# How the Ginzburg–Levanyuk number responds to changed conditions

**Question.** A model superconductor built on the lattice constant of Nb₃Sn starts as a clean bulk crystal. We raise its transition temperature, compress it, shorten its mean free path and thin it to a film. In which direction, and by what factor, does each change move the temperature interval above the transition in which the Gaussian fluctuation heat capacity exceeds the mean-field jump? At each **Predict**, write down a sign and an estimate before reading on.

## The number to be predicted

Work at zero magnetic field and leave out fluctuations of the vector potential. Let $T_c$ be the mean-field transition temperature and $\epsilon=(T-T_c)/T_c$, with $|\epsilon|\ll1$. Heat capacities are per unit volume. For a complex order parameter $\psi$, the Ginzburg–Landau free energy is

$$F=\int d^3r\left[A\left(\epsilon|\psi|^2+\xi_0^2|\nabla\psi|^2\right)+\frac b2|\psi|^4\right],\tag{1}$$

with positive constants $A$ and $b$. This fixes the convention for $\xi_0$: the correlation length above $T_c$ is $\xi_0/\sqrt\epsilon$.

Below $T_c$ the uniform minimum lies at $|\psi|^2=-A\epsilon/b$, with free-energy density $-A^2\epsilon^2/2b$. Applying $-T\,\partial^2/\partial T^2$ at $T_c$ gives the mean-field jump $\Delta C=A^2/(bT_c)$.

Above $T_c$ we make the Gaussian approximation, which drops the quartic term. Each Fourier amplitude is then an independent complex Gaussian variable. Integrating over it adds $k_BT\ln(\epsilon+\xi_0^2k^2)$ to the free energy, apart from terms smooth at $T_c$. The same derivative gives the heat capacity of this mode,

$$\frac{k_B(T/T_c)^2}{(\epsilon+\xi_0^2k^2)^2}-\frac{2k_B\,T/T_c}{\epsilon+\xi_0^2k^2}.$$

We keep the first term, which diverges more strongly as $\epsilon$ and $k$ go to zero, and set $T=T_c$ in its numerator.

**Predict.** With what power of $\epsilon$ does the sum over modes diverge in three dimensions?

Modes with $k$ below $\sqrt\epsilon/\xi_0$ each contribute about $k_B/\epsilon^2$, and their number per volume scales as $\epsilon^{3/2}/\xi_0^3$. The power is therefore $-1/2$. The integral supplies the coefficient:

$$C_3=k_B\int\frac{d^3k}{(2\pi)^3}\frac1{(\epsilon+\xi_0^2k^2)^2}=\frac{k_B}{8\pi\xi_0^3\sqrt\epsilon}.\tag{2}$$

We define the Ginzburg–Levanyuk number $Gi$ as the value of $\epsilon$ at which the Gaussian heat capacity equals $\Delta C$. In the bulk,

$$Gi_3=\left(\frac{k_B}{8\pi\,\Delta C\,\xi_0^3}\right)^2.\tag{3}$$

The Gaussian heat capacity exceeds $\Delta C$ for $0<\epsilon<Gi$, an interval of width $T_c\,Gi$ above $T_c$. To predict a bulk response, follow the pure number $W=\Delta C\,\xi_0^3/k_B$: since $Gi_3=(8\pi W)^{-2}$, a change that lowers $W$ raises $Gi_3$.

## The starting crystal

Take one parabolic band of mass $m$ and carrier density $n$, so that $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=\hbar v_Fk_F/2$. The density of states per spin and volume is $N_0=k_F^2/(2\pi^2\hbar v_F)$. Assume isotropic, weak-coupling BCS pairing with $k_BT_c\ll E_F$. Gor'kov's derivation of Eq. (1) then gives the jump and the clean value $\xi_c$ of $\xi_0$:

$$\Delta C=\frac{8\pi^2}{7\zeta(3)}N_0k_B^2T_c,\qquad \xi_c^2=\frac{7\zeta(3)}{48\pi^2}\left(\frac{\hbar v_F}{k_BT_c}\right)^2.\tag{4}$$

Here $\zeta$ is the Riemann zeta function. Substitution in Eq. (3) yields

$$Gi_3^{\rm clean}=\frac{27\pi^4}{28\,\zeta(3)}\left(\frac{k_BT_c}{E_F}\right)^4,\tag{5}$$

with a coefficient of 78.1.

The lattice constant of Nb₃Sn is $a$ = 5.289 Å (compiled value, Priinits 2024). We assume 4 carriers per volume $a^3$, a mass of 5 electron masses and $T_c$ = 18 K. Every result below rests on these assumed parameters and belongs to the model, not to the compound.

| Quantity | Starting value |
|---|---|
| $E_F$ | 0.657 eV |
| $\Delta C$ | 6200 J/(m³ K) |
| $\xi_c$ | 12.2 nm |
| $W$ | 807 |
| $Gi_3^{\rm clean}$ | 2.43 × 10⁻⁹ |
| $T_c\,Gi_3^{\rm clean}$ | 4.37 × 10⁻⁸ K |

## Change 1: a higher transition temperature

**Predict.** Raise $T_c$ by 10 % in the clean crystal, with the band unchanged. The jump grows. Does $Gi_3$ fall?

*Reasoning.* Equation (4) gives $\Delta C\propto T_c$, but also $\xi_c^3\propto T_c^{-3}$. The shrinking volume outweighs the growing jump, so $W\propto T_c^{-2}$ and $Gi_3\propto T_c^4$. The number rises, to first order by 40 %.

*Calculation.* The new jump is 6820 J/(m³ K) and the new length is 11.1 nm. Equation (3) gives $Gi_3$ = 3.56 × 10⁻⁹, a rise of 46.4 %. The width in kelvin carries one more power of $T_c$ and grows by a factor of 1.61.

## Change 2: pressure

**Predict.** Return to the starting crystal and apply a hydrostatic pressure $p$ = 3 GPa. Assume that $m$, $T_c$ and the number of carriers stay fixed. Does $\xi_c$ shrink with the lattice, and what happens to $Gi_3$?

*Reasoning.* A smaller crystal volume $V$ means a larger $k_F\propto V^{-1/3}$. At fixed mass both $N_0$ and $v_F$ are proportional to $k_F$. Hence $\xi_c$ grows, $\Delta C$ grows, and $W\propto V^{-4/3}$. It follows that $Gi_3\propto V^{8/3}$ falls.

*Calculation.* The bulk modulus of Nb₃Sn at room temperature is $B$ = 148 GPa (compiled value, Svitlyk 2021). Assume that it applies at $T_c$ and is independent of pressure. Integrating $B=-V\,dp/dV$ gives $V(p)=V(0)\,e^{-p/B}$, so

$$\frac{Gi_3(p)}{Gi_3(0)}=\exp\left(-\frac{8p}{3B}\right).\tag{6}$$

The first-order estimate is a fall of 5.41 %, and the full expression gives 5.26 %.

The sign depends on the premise of fixed $T_c$. By Eq. (5), the effect cancels if $T_c$ rises in proportion to $E_F\propto V^{-2/3}$, here by 1.36 %. A larger rise of $T_c$ reverses the sign.

## Change 3: a shorter mean free path

At zero pressure, add nonmagnetic, isotropic scatterers with mean free path $\ell$, and assume $k_F\ell\gg1$. Treat them in the Born approximation at fixed $N_0$ and pairing interaction. Anderson's theorem then leaves $T_c$ and $\Delta C$ unchanged, while Gor'kov's result for the length is

$$\xi_0^2=\xi_c^2\,\chi(\rho),\qquad \chi(\rho)=\frac{8}{7\zeta(3)}\sum_{j=0}^\infty\frac{1}{(2j+1)^2(2j+1+\rho)},\qquad \rho=\frac{\hbar v_F}{2\pi k_BT_c\,\ell}.\tag{7}$$

**Predict.** Which way does $Gi_3$ move? By what factor does it change when $\ell$ is halved at large $\rho$?

*Reasoning.* The function $\chi$ starts at $\chi(0)=1$, and every term of its sum decreases with $\rho$. Scattering therefore shortens $\xi_0$ and raises $Gi_3=Gi_3^{\rm clean}/\chi^3$. To expose the dirty limit $\rho\to\infty$, write

$$\chi=\frac{\pi^2}{7\zeta(3)}\frac{g(\rho)}{\rho},\qquad g(\rho)=\frac8{\pi^2}\sum_{j=0}^\infty\frac{1}{(2j+1)^2}\,\frac{\rho}{2j+1+\rho}.$$

The factor $g$ increases with $\rho$ and tends to 1. With the diffusion constant $D=v_F\ell/3$, Eqs. (3), (4) and (7) become

$$\xi_0^2=\frac{\pi\hbar D}{8k_BT_c}\,g,\qquad Gi_3=\frac{27\,[7\zeta(3)]^2}{4\pi^5}\,\frac{k_BT_c}{E_F}\,\frac{1}{(k_F\ell)^3g^3}.\tag{8}$$

The numerical coefficient of $Gi_3$ is 1.56. Halving $\ell$ multiplies $Gi_3$ by 8 in the dirty limit. At finite $\rho$ the factor is smaller, because $g$ rises at the same time.

*Calculation.* For four assumed mean free paths, Eqs. (3) and (7) give:

| $\ell$ (nm) | $\rho$ | $\xi_0$ (nm) | $Gi_3$ | $Gi_3/Gi_3^{\rm clean}$ |
|---|---|---|---|---|
| 50 | 0.290 | 10.8 | 5.07 × 10⁻⁹ | 2.09 |
| 10 | 1.45 | 7.91 | 3.21 × 10⁻⁸ | 13.2 |
| 2 | 7.26 | 4.42 | 1.05 × 10⁻⁶ | 433 |
| 1 | 14.5 | 3.26 | 6.54 × 10⁻⁶ | 2690 |

The halving between the last two rows multiplies $Gi_3$ by 6.22, below 8 as predicted. We call the last row the disordered crystal. It has $k_F\ell$ = 9.29 and $g$ = 0.890.

## Change 4: a film

Thin the disordered crystal to a thickness $d$. Assume $k_Fd\gg1$, unchanged $T_c$, $\Delta C$ and $\xi_0$, and a vanishing normal derivative of $\psi$ at both faces. The transverse wave numbers are then $j\pi/d$ with $j=0,1,2,\dots$

**Predict.** A film with $d$ = 10 nm is 3.1 times as thick as $\xi_0$. Does it keep the bulk value of $Gi$?

*Reasoning.* The thickness has to be compared with the correlation length at the temperature of interest, $\xi_0/\sqrt{Gi}$, which exceeds $\xi_0$ because $Gi<1$. Integrating over the wave vector in the plane and summing over $j$ gives

$$C_{\rm film}=\frac{k_B}{4\pi\xi_0^2d}\sum_{j=0}^\infty\frac1{\epsilon+(j\pi\xi_0/d)^2}=\frac{k_B}{4\pi\xi_0^2d\,\epsilon}\,\frac{1+x\coth x}{2},\qquad x=\frac{d\sqrt\epsilon}{\xi_0}.\tag{9}$$

For $x\to\infty$ this returns Eq. (2). Since $1+x\coth x>x$, the film has the larger heat capacity at each $\epsilon$, so thinning raises $Gi$. For $x\ll1$ the last fraction tends to 1, and equating $C_{\rm film}$ to $\Delta C$ gives the two-dimensional number

$$Gi_2=\frac{k_B}{4\pi\,\Delta C\,\xi_0^2d}=Gi_3\,\frac{d^*}{d},\qquad d^*=\frac{2\xi_0}{\sqrt{Gi_3}}.\tag{10}$$

At $\epsilon=Gi_2$ we have $x^2=4d/d^*$. The condition for two-dimensional behaviour is thus $d\ll d^*$. Expanding $x\coth x=1+x^2/3+\dots$ shows that the first correction multiplies $Gi_2$ by $1+2d/(3d^*)$.

*Calculation.* The disordered crystal has $d^*$ = 2550 nm. The predicted increase for the film of 10 nm is therefore a factor of 255, and halving the thickness should double it. The table compares Eq. (10) with the root of $C_{\rm film}=\Delta C$.

| $d$ (nm) | $Gi_2$, Eq. (10) | $Gi$, root from Eq. (9) | $Gi/Gi_3$ |
|---|---|---|---|
| 5 | 0.00333 | 0.00334 | 511 |
| 10 | 0.00167 | 0.00167 | 256 |
| 1000 | 1.67 × 10⁻⁵ | 2.17 × 10⁻⁵ | 3.32 |
| 50000 | 3.33 × 10⁻⁷ | 6.87 × 10⁻⁶ | 1.05 |

The two thinnest films follow Eq. (10) to better than 1 %. The thickest has $d>d^*$ and lies nearer to the bulk value than to $Gi_2$. For the film of 10 nm, the interval $T_c\,Gi$ is 0.0301 K wide.

The root of $C_{\rm film}=\Delta C$ is compared with its two limits, $Gi_2$ and $Gi_3$, in the figure, which follows the disordered crystal ($\ell$ = 1 nm, $T_c$ = 18 K) as a function of thickness. The root falls as $1/d$ along $Gi_2$ in thin films and levels off at $Gi_3$ in thick ones, staying above both. The crossover lies where the two limits meet, at $d^*$ = 2550 nm, far beyond $\xi_0$ = 3.26 nm.

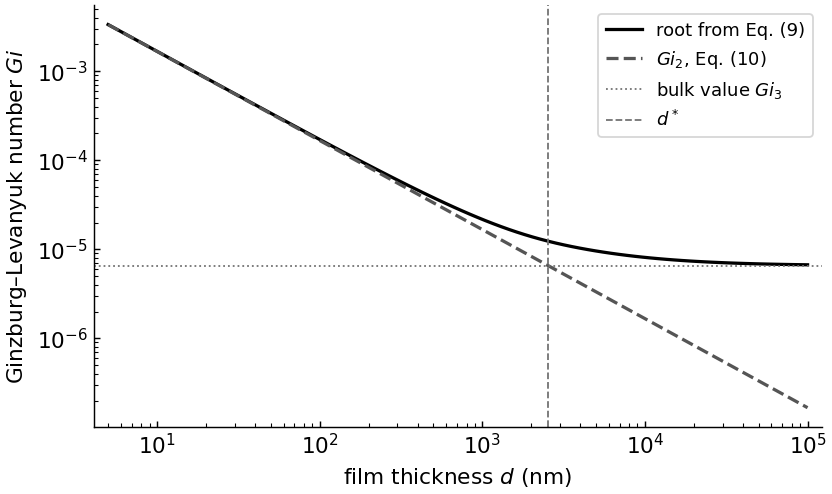

## Change 5: a higher transition temperature in the film

**Predict.** Repeat the 10 % rise of $T_c$ in the film of 10 nm, at fixed band and mean free path. Does the fourth-power law of Change 1 survive?

*Reasoning.* Equation (10) contains $\Delta C\,\xi_0^2$. In the dirty limit $\Delta C\propto T_c$ and $\xi_0^2\propto1/T_c$, so $T_c$ cancels. What remains is the product $N_0Dd$, which also fixes the normal-state sheet resistance through the Einstein relation, $1/R_\square=2e^2N_0Dd$, with $e$ the elementary charge. Inserting Eqs. (4) and (8) in Eq. (10) gives

$$Gi_2=\frac{7\zeta(3)}{2\pi^4}\,\frac{e^2R_\square}{\hbar}\,\frac1g.\tag{11}$$

In the dirty limit, $Gi_2$ is $e^2R_\square/\hbar$ divided by 23.2, and a change of $T_c$ at fixed $R_\square$ has no effect on it. At finite $\rho$, a higher $T_c$ lowers $\rho$ and hence $g$, which leaves a rise of $Gi_2$ by the inverse ratio of the two values of $g$. For the disordered bulk crystal, Eq. (8) predicts one power of $T_c$ times the cube of that inverse ratio.

*Calculation.* The film has $R_\square$ = 141 Ω. The dirty limit of Eq. (11) gives 0.00148, and division by $g$ restores the tabulated $Gi_2$ = 0.00167. Raising $T_c$ lowers $g$ from 0.890 to 0.882. Then $Gi_2$ rises by 0.92 %, against 13.1 % in the disordered bulk crystal and 46.4 % in the clean one.

## The answers together

Each entry is the factor by which $Gi$ is multiplied. The scaling laws are those of the clean, dirty or two-dimensional limit. The calculated factors keep the finite value of $\rho$, and the two changes of thickness use the full Eq. (9).

| Change | Starting system | Scaling law | Predicted | Calculated |
|---|---|---|---|---|
| $T_c$ up by 10 % | clean bulk | $T_c^4$ | 1.46 | 1.46 |
| Pressure of 3 GPa | clean bulk | $V^{8/3}$ | 0.947 | 0.947 |
| $\ell$ halved | bulk, $\ell$ = 2 nm | $\ell^{-3}$ | 8 | 6.22 |
| Thinned to 10 nm | disordered bulk | $d^*/d$ | 255 | 256 |
| $d$ halved | film of 10 nm | $d^{-1}$ | 2 | 1.997 |
| $T_c$ up by 10 % | disordered bulk | $T_c$ | 1.10 | 1.13 |
| $T_c$ up by 10 % | film of 10 nm | $T_c^0$ | 1 | 1.009 |